\section*{Premises and notation}

I treat a closed-shell Hartree--Fock or Kohn--Sham system in a finite basis of real, linearly independent atomic orbitals (AOs). A real parameter $x$, for instance a nuclear coordinate, may move the basis functions, so the overlap matrix $S$ depends on it. A superscript $x$ denotes the total derivative at $x=0$. The orbital coefficients are columns $C_p$ with
\begin{equation}\label{eq:scf}
FC_p=e_pSC_p,\qquad C_p^TSC_{p'}=\delta_{pp'} .
\end{equation}
Indices $i,j$ label doubly occupied orbitals, $a,b$ virtual orbitals, and $m,n$ AOs. For an AO matrix such as $F^x$, orbital indices mean $F^x_{ai}=C_a^TF^xC_i$. I assume a gap: all differences $\Delta_{ai}=e_a-e_i$ lie between $\Delta_{\min}>0$ and $\Delta_{\max}$. Degeneracies within the occupied or the virtual set are allowed. I define
\begin{equation}\label{eq:PQ}
P=\sum_iC_iC_i^T,\qquad Q=\sum_aC_aC_a^T=S^{-1}-P .
\end{equation}
Thus $P$ counts one spin, and the electron number is $2\,\mathrm{tr}(PS)$. The energy $E(x,P)$ is twice continuously differentiable, and the Fock matrix is $F=\frac12\,\partial E/\partial P$. I assume that $S$ and the self-consistent $P$ are differentiable in $x$. From \eqref{eq:scf} and \eqref{eq:PQ},
\begin{equation}\label{eq:cond}
PSP=P,\qquad FPS=SPF
\end{equation}
at every $x$. I differentiate these two conditions, so I need no derivatives of individual orbitals.

\section*{Problem 1. What idempotency fixes}

I want the parts of $P^x$ that follow from the first condition in \eqref{eq:cond}.

\textbf{Solution.} The $C_p$ form a basis, so I can write $P^x=\sum_{pp'}y_{pp'}C_pC_{p'}^T$ with symmetric coefficients $y_{pp'}=C_p^TSP^xSC_{p'}$. Differentiation gives
\begin{equation}
P^xSP+PS^xP+PSP^x=P^x .
\end{equation}
Let $\nu_p$ be 1 for an occupied and 0 for a virtual orbital, so that $PSC_p=\nu_pC_p$. Multiplying by $C_p^TS$ from the left and by $SC_{p'}$ from the right, I find
\begin{equation}
(\nu_p+\nu_{p'}-1)\,y_{pp'}=-\nu_p\nu_{p'}S^x_{pp'} .
\end{equation}
Hence $y_{ij}=-S^x_{ij}$ and $y_{ab}=0$. For a mixed pair both sides vanish, and $U_{ai}=y_{ai}$ remains free. Collecting the blocks,
\begin{equation}\label{eq:Px}
P^x=-PS^xP+X+X^T,\qquad X=\sum_{ai}C_aU_{ai}C_i^T .
\end{equation}

\section*{Problem 2. The coupled equations}

I want the equation for $U_{ai}$, with the dependence of $F$ on $P$ included.

\textbf{Solution.} The derivative of the second condition in \eqref{eq:cond} is
\begin{equation}
F^xPS+FP^xS+FPS^x=S^xPF+SP^xF+SPF^x .
\end{equation}
I multiply by $C_a^T$ from the left and by $C_i$ from the right. The third term on each side drops out, because $C_a^TFP=0$ and $C_a^TSP=0$. With $PFC_i=e_iC_i$, the rest reads $F^x_{ai}+e_aU_{ai}=e_iS^x_{ai}+e_iU_{ai}$, so
\begin{equation}\label{eq:U}
U_{ai}=-\frac{F^x_{ai}-e_iS^x_{ai}}{\Delta_{ai}} .
\end{equation}
Here $F^x$ is the total Fock derivative,
\begin{equation}\label{eq:Fx}
F^x=F^{(x)}+G[P^x] .
\end{equation}
The first term is the derivative at fixed AO matrix $P$. The linear map $G$ is the derivative of $F$ with respect to $P$; it holds the Coulomb response and the exchange or exchange--correlation response. Inserting \eqref{eq:Px} and \eqref{eq:Fx} into \eqref{eq:U} gives the coupled-perturbed self-consistent-field (CPSCF) equations,
\begin{equation}\label{eq:cp}
(\Delta+K)U=-w,\qquad w_{ai}=F^{(x)}_{ai}-e_iS^x_{ai}-G[PS^xP]_{ai} .
\end{equation}
I regard $U$ and $w$ as vectors over the pairs $ai$, and $\Delta$ as the diagonal matrix of the $\Delta_{ai}$. With $T_{ai}=C_aC_i^T+C_iC_a^T$, the coupling matrix is
\begin{equation}\label{eq:K}
K_{ai,bj}=G[T_{bj}]_{ai}=\tfrac12\,\mathrm{tr}\bigl(T_{ai}\,G[T_{bj}]\bigr).
\end{equation}
It is symmetric, because $G$ is half the second derivative of $E$ with respect to $P$.

\section*{Problem 3. Separating the denominator}

The denominator in \eqref{eq:U} ties the sum over $a$ to the sum over $i$. I want $X$ as an integral over products of AO matrices, each containing one of the two sums.

\textbf{Solution.} Since $\Delta_{ai}>0$, for any real $\mu$ I have
\begin{equation}\label{eq:lap}
\frac1{\Delta_{ai}}=\int_0^\infty \mathrm{e}^{-(e_a-\mu)t}\,\mathrm{e}^{(e_i-\mu)t}\,dt ,
\end{equation}
where $t$ is an inverse energy. I define
\begin{equation}\label{eq:QPW}
\begin{aligned}
Q_v(t)&=\sum_aC_a\,\mathrm{e}^{-(e_a-\mu)t}\,C_a^T,\\
P_o(t)&=\sum_iC_i\,\mathrm{e}^{(e_i-\mu)t}\,C_i^T,\\
W_o(t)&=\sum_iC_i\,e_i\,\mathrm{e}^{(e_i-\mu)t}\,C_i^T .
\end{aligned}
\end{equation}
Each term of $X$ has the form $-C_aC_a^T(F^x-e_iS^x)C_iC_i^T/\Delta_{ai}$. I insert \eqref{eq:lap} and exchange the finite sums with the integral. The sum over $a$ gives $Q_v$. The sum over $i$ gives $P_o$ behind $F^x$ and $W_o$ behind $S^x$:
\begin{equation}\label{eq:X}
X=-\int_0^\infty Q_v(t)\bigl[F^xP_o(t)-S^xW_o(t)\bigr]\,dt .
\end{equation}
Equations \eqref{eq:Px}, \eqref{eq:Fx} and \eqref{eq:X} are a closed linear system for $P^x$ in the AO basis.

The integrand does not depend on $\mu$. I place $\mu$ in the middle of the gap, so that every exponential in \eqref{eq:QPW} decays and none exceeds 1.

The term with $W_o$ makes the result independent of the zero of energy. A constant shift $e_*$ of all orbital energies and of $\mu$ corresponds to $F\to F+e_*S$. It leaves $Q_v$ and $P_o$ unchanged, while $F^x\to F^x+e_*S^x$ and $W_o\to W_o+e_*P_o$. The two additions cancel in the bracket of \eqref{eq:X}.

\section*{Problem 4. Removing the orbitals}

I want the three matrices \eqref{eq:QPW} in terms of $F$, $S$ and $P$. I also want to know whether a quadrature of \eqref{eq:X} conserves the electron number.

\textbf{Solution.} From \eqref{eq:scf}, $P(F-\mu S)C_i=(e_i-\mu)C_i$ and $Q(F-\mu S)C_a=(e_a-\mu)C_a$. Summing the exponential series on these eigenvectors gives
\begin{equation}\label{eq:expm}
\begin{aligned}
P_o(t)&=\exp\bigl[tP(F-\mu S)\bigr]P,\\
Q_v(t)&=\exp\bigl[-tQ(F-\mu S)\bigr]Q,\\
W_o(t)&=PF\,P_o(t).
\end{aligned}
\end{equation}
With $Q=S^{-1}-P$, no orbital remains. These matrices belong to the unperturbed state, so one set serves every perturbation.

A quadrature with $N$ nodes $t_k$ and weights $\omega_k$ replaces $X$ by
\begin{equation}\label{eq:XN}
X_N[F^x,S^x]=-\sum_{k=0}^{N-1}\omega_k\,Q_v(t_k)\bigl[F^xP_o(t_k)-S^xW_o(t_k)\bigr].
\end{equation}
In \eqref{eq:U} this amounts to replacing $1/\Delta_{ai}$ by $\phi(\Delta_{ai})$, where
\begin{equation}\label{eq:phi}
\phi(\Delta)=\sum_{k=0}^{N-1}\omega_k\,\mathrm{e}^{-\Delta t_k}.
\end{equation}
The matrix $X_N$ is still a combination of the products $C_aC_i^T$. By Problem 1 the differentiated idempotency condition therefore holds for any nodes and weights. Moreover $\mathrm{tr}(X_NS)=0$, since $C_i^TSC_a=0$. Using $PSP=P$, I get
\begin{equation}\label{eq:count}
\mathrm{tr}(P^xS)+\mathrm{tr}(PS^x)=-\mathrm{tr}(PS^xPS)+\mathrm{tr}(PS^x)=0 .
\end{equation}
The electron number is conserved to first order in $x$, whatever the quadrature error.

\section*{Problem 5. How many nodes?}

Given $0<\epsilon<1$ and the ratio $R=\Delta_{\max}/\Delta_{\min}$, I want a rule with $|\Delta\,\phi(\Delta)-1|\le\epsilon$ for every number $\Delta$ between $\Delta_{\min}$ and $\Delta_{\max}$, and I want its length.

\textbf{Solution.} I use equal steps $h$ in $\ln t$, that is, $t_k=t_0\mathrm{e}^{kh}$ and $\omega_k=ht_k$. With $u_0=\ln(\Delta t_0)$,
\begin{equation}
\Delta\,\phi(\Delta)=h\sum_{k=0}^{N-1}g(u_0+kh),\qquad g(u)=\exp(u-\mathrm{e}^u).
\end{equation}
Changing $\Delta$ shifts the grid along a fixed function. I split the error into that of the infinite grid and those of the two omitted tails, and allow $\epsilon/3$ for each.

\emph{Infinite grid.} The substitution $v=\mathrm{e}^u$ gives the Fourier transform
\begin{equation}
\int_{-\infty}^\infty g(u)\,\mathrm{e}^{-\mathrm{i}\xi u}\,du=\int_0^\infty v^{-\mathrm{i}\xi}\mathrm{e}^{-v}\,dv=\Gamma(1-\mathrm{i}\xi).
\end{equation}
The function $g$ and its derivatives decay at least exponentially at both ends, so Poisson's summation formula applies:
\begin{equation}
h\sum_{k=-\infty}^{\infty}g(u_0+kh)=\sum_{\ell=-\infty}^{\infty}\Gamma\Bigl(1-\frac{2\pi\mathrm{i}\ell}{h}\Bigr)\mathrm{e}^{2\pi\mathrm{i}\ell u_0/h}.
\end{equation}
The term $\ell=0$ equals 1. With $|\Gamma(1+\mathrm{i}\xi)|^2=\pi\xi/\sinh\pi\xi$, the modulus of the remainder is at most
\begin{equation}\label{eq:ed}
\epsilon_d(h)=2\sum_{\ell=1}^\infty\left[\frac{2\pi^2\ell/h}{\sinh(2\pi^2\ell/h)}\right]^{1/2}.
\end{equation}
This bound does not contain $\Delta$, and it decreases to zero as $h\to0$. I fix $h$ such that $\epsilon_d\le\epsilon/3$; the choice is independent of $R$.

\emph{Small times.} Since $g(u)\le\mathrm{e}^u$, the terms with $k<0$ add up to at most $h\Delta t_0/(\mathrm{e}^h-1)\le\Delta t_0$. I choose
\begin{equation}\label{eq:t0}
t_0=\frac{\epsilon}{3\Delta_{\max}} .
\end{equation}

\emph{Large times.} The function $g$ decreases for $u>0$. If $\Delta t_{N-1}\ge1$, the terms with $k\ge N$ are therefore bounded by the integral of $g$ from the last node to infinity, which is $\exp(-\Delta t_{N-1})$. I require $\Delta_{\min}t_{N-1}\ge\ln(3/\epsilon)$, which also secures $\Delta t_{N-1}\ge1$.

Since $t_{N-1}=t_0\mathrm{e}^{(N-1)h}$, all three conditions are met by
\begin{equation}\label{eq:N}
N=2+\left\lfloor\frac1h\left[\ln R+\ln\Bigl(\frac3\epsilon\ln\frac3\epsilon\Bigr)\right]\right\rfloor .
\end{equation}
At fixed accuracy the length grows logarithmically with $R$, and the number of orbitals does not appear in it.

I take $\epsilon=1 \times 10^{-6}$ and $h=0.5$, for which $\epsilon_d=4.8 \times 10^{-8}$ is below $\epsilon/3$. The ratios $R=10$, $1000$ and $100000$ then give $N=41$, $51$ and $60$. Apart from rounding, each factor of ten in $R$ adds $(\ln10)/h=4.6$ nodes.

A ripple of period $h$ in $\ln\Delta$, the error of the infinite grid, runs through the signed error $\Delta\,\phi(\Delta)-1$, which I plot in units of $\epsilon$ for $R=10$, $N=41$ and the same $\epsilon$ and $h$. Towards $\Delta_{\max}$ the omitted small times pull the curve down. Both omitted tails are positive, so the error lies between $\epsilon_d$ and the lower bound $-[\epsilon_d+\Delta t_0+\exp(-\Delta t_{N-1})]$, and its modulus stays well below $\epsilon$ over the whole interval.

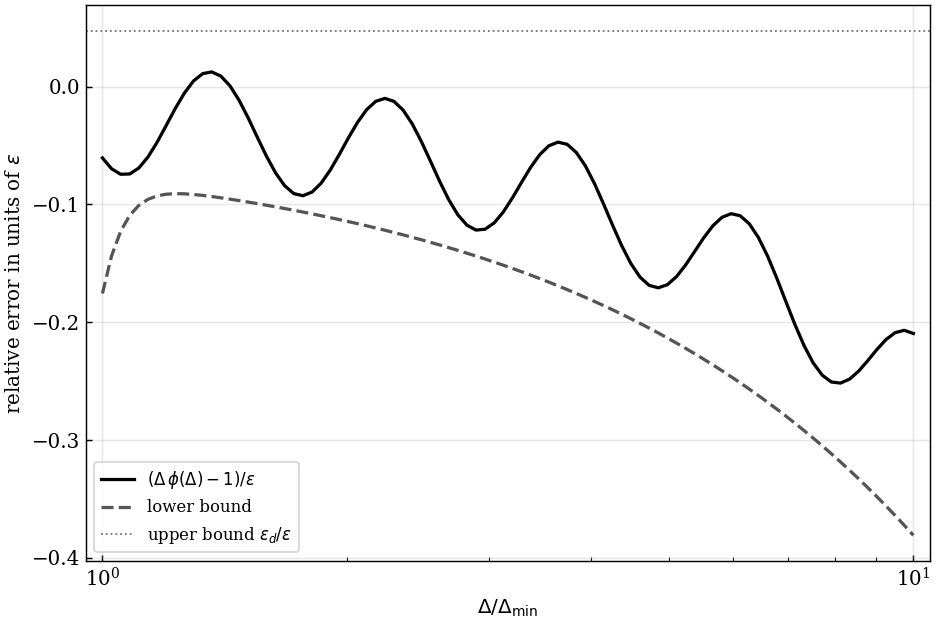

\section*{Problem 6. The error after self-consistency}

I want to carry the bound on the denominators over to the solution of the coupled equations. I assume that the reference state is stable, in the sense that $\Delta+K-\theta\Delta$ is positive semidefinite for some $\theta>\epsilon/(1-\epsilon)$.

\textbf{Solution.} I write $\phi(\Delta_{ai})=(1+\eta_{ai})/\Delta_{ai}$ with $|\eta_{ai}|\le\epsilon$. The quadrature solution $\tilde U$ obeys \eqref{eq:cp} with $\Delta_{ai}$ replaced by $\tilde\Delta_{ai}=\Delta_{ai}/(1+\eta_{ai})$, and
\begin{equation}
|\Delta_{ai}-\tilde\Delta_{ai}|\le\frac{\epsilon}{1-\epsilon}\,\Delta_{ai}.
\end{equation}
By the stability premise $\tilde\Delta+K$ is positive definite, so $\tilde U$ exists and is unique. Subtracting the two systems gives
\begin{equation}
(\Delta+K)(\tilde U-U)=(\Delta-\tilde\Delta)\tilde U .
\end{equation}
I measure amplitudes in the norm
\begin{equation}\label{eq:norm}
\|U\|^2=\sum_{ai}\Delta_{ai}U_{ai}^2=\mathrm{tr}(X^TFXS)-\mathrm{tr}(X^TSXF),
\end{equation}
and take the scalar product of the subtracted equation with $\tilde U-U$. The left side is at least $\theta\|\tilde U-U\|^2$. By the Cauchy--Schwarz inequality the right side is at most $\|\tilde U-U\|\,\|\tilde U\|\,\epsilon/(1-\epsilon)$. Hence
\begin{equation}\label{eq:bound}
\frac{\|\tilde U-U\|}{\|\tilde U\|}\le\frac{\epsilon}{\theta(1-\epsilon)} .
\end{equation}
If $K$ is positive semidefinite, I can take $\theta=1$.

\section*{Problem 7. A model MgO cluster}

I model Mg$_4$O$_4$ as a cube of edge $d$ with Mg and O on alternate corners, so all eight ions lie on the surface. Each ion carries one orbital, and there are eight electrons. The part of the energy that depends on $P$ is
\begin{equation}\label{eq:model}
E=2\,\mathrm{tr}(PH)+\tfrac12\sum_{mn}q_m\gamma_{mn}q_n,\qquad q_m=2\,\mathrm{tr}(\rho^mP)-z_m .
\end{equation}
Here $\rho^m=\frac12(\Pi_mS+S\Pi_m)$, and $\Pi_m$ is the diagonal matrix with a single 1 at site $m$. With $z_m=0$ on O and $z_m=2$ on Mg, $q_m$ is the Mulliken number of excess electrons.

I set $S_{mm}=1$. Along a cube edge of length $r$, I take $S_{mn}=sf(r)$ and $H_{mn}=\beta f(r)$; the other off-diagonal elements vanish. The distance laws are
\begin{equation}
f(r)=\mathrm{e}^{-(r-d)/\lambda},\qquad \gamma_{mn}=\frac{\kappa}{\sqrt{r_{mn}^2+r_0^2}},\qquad r_0=\frac{\kappa}{\gamma_0},
\end{equation}
where $\kappa=14.4$~eV\,\AA{} is the Coulomb constant times the squared elementary charge. The assumed parameters are $d=2.1$~\AA, $s=0.1$, $\beta=-1.5$~eV, $\lambda=0.5$~\AA{} and $\gamma_0=10$~eV.

The diagonal of $H$ is independent of $x$. I fix it so that the self-consistent $F$ of the undistorted cube has $-\Delta_0/2$ on O and $+\Delta_0/2$ on Mg. As a further assumption, I set $\Delta_0$ equal to the compiled band gap of bulk MgO, $7.83$~eV (listed by Miglio 2020). All results below are the model's. I want its reference state, its quadrature length and its stability constant.

\textbf{Solution.} Differentiating \eqref{eq:model} gives
\begin{equation}\label{eq:Fmodel}
F=H+\sum_mV_m\rho^m,\qquad V=\gamma q .
\end{equation}
I look for a state with $q_m=q_{\rm O}$ on O and $-q_{\rm O}$ on Mg. Each ion has three unlike neighbours at $d$, three like ones at $\sqrt2\,d$ and one unlike ion at $\sqrt3\,d$. Writing $\gamma_c$ for the interaction at distance $\sqrt c\,d$, I get $V_m=V_{\rm O}$ on O and $-V_{\rm O}$ on Mg, with
\begin{equation}
V_{\rm O}=q_{\rm O}(\gamma_0-3\gamma_1+3\gamma_2-\gamma_3).
\end{equation}
On every edge $V_m+V_n=0$, so $F_{mn}=\beta$ there.

I list the O ions first and give opposite corners the same label within their sets. The O--Mg block of the adjacency matrix is then $J-1$, where $J$ is the $4\times4$ matrix of ones. Its eigenvalues are 3 (once) and $-1$ (three times). For an eigenvalue of modulus $\sigma$, \eqref{eq:scf} reduces to a $2\times2$ problem with $e^2-\Delta_0^2/4=\sigma^2(\beta-es)^2$, whose roots are
\begin{equation}
e_\sigma^\pm=\frac{-\sigma^2\beta s\pm\sqrt{\sigma^2\beta^2+(1-\sigma^2s^2)\Delta_0^2/4}}{1-\sigma^2s^2}.
\end{equation}
The occupied levels are $e_3^-=-4.94$~eV and the threefold $e_1^-=-4.06$~eV. The virtual levels are the threefold $e_1^+=4.37$~eV and $e_3^+=7.91$~eV. Thus $\Delta_{\min}=8.43$~eV, $\Delta_{\max}=12.9$~eV and $R=1.52$. With the $\epsilon$ and $h$ of Problem 5, \eqref{eq:N} gives $N=38$.

Let $\Lambda_3$ be block diagonal with two blocks $J/4$, and let $\Lambda_1=1-\Lambda_3$. On the range of $\Lambda_\sigma$ the matrix $S^{-1}F$ has the two eigenvalues $e_\sigma^\pm$. The contributions of these levels to $P$ and $Q$ are therefore
\begin{equation}
P_\sigma=\Lambda_\sigma\frac{e_\sigma^+-S^{-1}F}{e_\sigma^+-e_\sigma^-}S^{-1},\qquad
Q_\sigma=\Lambda_\sigma\frac{S^{-1}F-e_\sigma^-}{e_\sigma^+-e_\sigma^-}S^{-1}.
\end{equation}
The matrix $P=P_1+P_3$ is invariant under permutations of the four labels, and the cluster is neutral, so the charges have the form I supposed. I find $q_{\rm O}=1.87$ and $V_{\rm O}=4.57$~eV. The choice $H_{mm}=\mp(\Delta_0/2+V_{\rm O})$, with the upper sign on O, makes the state self-consistent.

For this model $G[Z]=2\sum_{mn}\rho^m\gamma_{mn}\mathrm{tr}(\rho^nZ)$, and \eqref{eq:K} becomes
\begin{equation}
K_{ai,bj}=4\sum_{mn}\rho^m_{ai}\,\gamma_{mn}\,\rho^n_{bj}.
\end{equation}
The smallest eigenvalue of $\gamma$ is $2.44$~eV, which is positive. So $K$ is positive semidefinite, and \eqref{eq:bound} holds with $\theta=1$.

\section*{Problem 8. One displaced surface ion}

I move one O ion outward by $x$ along the body diagonal through it and hold the other ions fixed. I want the self-consistent charge response and the derivative of the dipole moment along that diagonal.

\textbf{Solution.} The threefold axis survives. The ions fall into classes $c=0,1,2,3$, according to the number of edges that separate them from the displaced ion, with 1, 3, 3 and 1 members. For $c\ge1$ the distance from the displaced ion obeys
\begin{equation}
r_c^2=cd^2+\frac{2cd}{\sqrt3}\,x+x^2 .
\end{equation}
Each of its three bonds lengthens at the rate $1/\sqrt3$. Let $B$ be the symmetric matrix with ones on these bonds and zeros elsewhere. Then
\begin{equation}
S^x=-\frac{sB}{\sqrt3\,\lambda},\qquad H^x=-\frac{\beta B}{\sqrt3\,\lambda},\qquad
\gamma_c^x=-\frac{\kappa cd}{\sqrt3\,(cd^2+r_0^2)^{3/2}},
\end{equation}
where the $\gamma_c^x$ fill the off-diagonal places in the row and column of the displaced ion in $\gamma^x$.

In the derivative of \eqref{eq:Fmodel}, the change of the $\rho^m$ contributes the elements $\frac12(V_m+V_n)S^x_{mn}$. They vanish, because $S^x$ is confined to edges. What remains is
\begin{equation}\label{eq:Fxmodel}
F^x=F^x_{\rm fr}+\sum_m(\gamma q^x)_m\,\rho^m,\qquad F^x_{\rm fr}=H^x+\sum_m(\gamma^xq)_m\,\rho^m ,
\end{equation}
where $F^x_{\rm fr}$ is the derivative at frozen charges. The charge response is
\begin{equation}\label{eq:qx}
q^x_m=2\,(P^xS+PS^x)_{mm}.
\end{equation}
With two occupied and two virtual levels, I can collect the sum over nodes in \eqref{eq:XN} into four terms:
\begin{equation}
X_N[F^x,S^x]=-\sum_{\sigma,\tau\in\{1,3\}}\phi(e_\sigma^+-e_\tau^-)\,Q_\sigma\,(F^x-e_\tau^-S^x)\,P_\tau .
\end{equation}
Let $q^x_{\rm fr}$ be the result of \eqref{eq:Px} and \eqref{eq:qx} with $X_N[F^x_{\rm fr},S^x]$. By linearity the CPSCF equations reduce to
\begin{equation}\label{eq:small}
(1-\chi\gamma)\,q^x=q^x_{\rm fr},\qquad \chi_{mn}=4\,\mathrm{tr}\bigl(\rho^mX_N[\rho^n,0]\bigr).
\end{equation}
In orbital form $\chi_{mn}=-4\sum_{ai}\rho^m_{ai}\,\phi(\Delta_{ai})\,\rho^n_{ai}$, which is negative semidefinite because $\phi>0$. Since $\gamma$ is positive definite, the eigenvalues of $1-\chi\gamma$ are at least 1, and \eqref{eq:small} has a unique solution. By symmetry it has four unknowns, one per class. I obtain these derivatives per ion:

\begin{center}
\begin{tabular}{clcc}
$c$ & ions & $q^x_{\rm fr}$ (\AA$^{-1}$) & $q^x$ (\AA$^{-1}$)\\
\hline
0 & displaced O & $0.141$ & $0.125$\\
1 & three adjacent Mg & $-0.0296$ & $-0.0271$\\
2 & three other O & $-0.0131$ & $-0.0113$\\
3 & opposite Mg & $-0.0126$ & $-0.00954$
\end{tabular}
\end{center}

Weighted by the class sizes, each column sums to zero, as \eqref{eq:count} requires. Without the term $-PS^xP$, the electron number would change at the spurious rate $2\,\mathrm{tr}(PS^x)=-0.135$~\AA$^{-1}$. Inserting $q^x$ into \eqref{eq:Fxmodel} gives the total $F^x$, and with it $X_N$ and $P^x$.

I check the solution in two ways. First I repeat it with $1/\Delta_{ai}$ in place of $\phi(\Delta_{ai})$. The relative difference in the norm \eqref{eq:norm} is $1.8 \times 10^{-7}$, within the bound \eqref{eq:bound}.

Second, I build $S$ and $F$ at $x=\pm\delta$, with $\delta=0.0001$~\AA, from the full distance laws and the trial charges $q\pm\delta q^x$. At each of the two geometries I form the occupied projector
\begin{equation}
P=\tfrac12\bigl[1-\mathrm{sgn}(S^{-1}F-\mu)\bigr]S^{-1}.
\end{equation}
The central difference of $P$ differs from $P^x$ by $1.5 \times 10^{-7}$ in the relative Frobenius norm. The central differences of the Mulliken charges reproduce $q^x$, so the trial charges are self-consistent to first order.

Finally, I place the origin at the rest position of the displaced ion. Along the outward diagonal this ion has the coordinate $x$, and class $c\ge1$ has the coordinate $-cd/\sqrt3$. Ion $m$ carries $-q_m$ elementary charges. The derivative of the point-charge dipole moment, in units of the elementary charge, is therefore
\begin{equation}
Z^*=-q_{\rm O}+\sqrt3\,d\,\bigl(q^x_{c=1}+2q^x_{c=2}+q^x_{c=3}\bigr).
\end{equation}
The rigid motion of the ion contributes $-1.87$ and the flow of charge contributes $-0.215$, so that $Z^*=-2.09$. In this model the surface oxygen gains electrons as it moves outward: to first order, a displacement of $0.05$~\AA{} adds $0.00623$ electrons to it.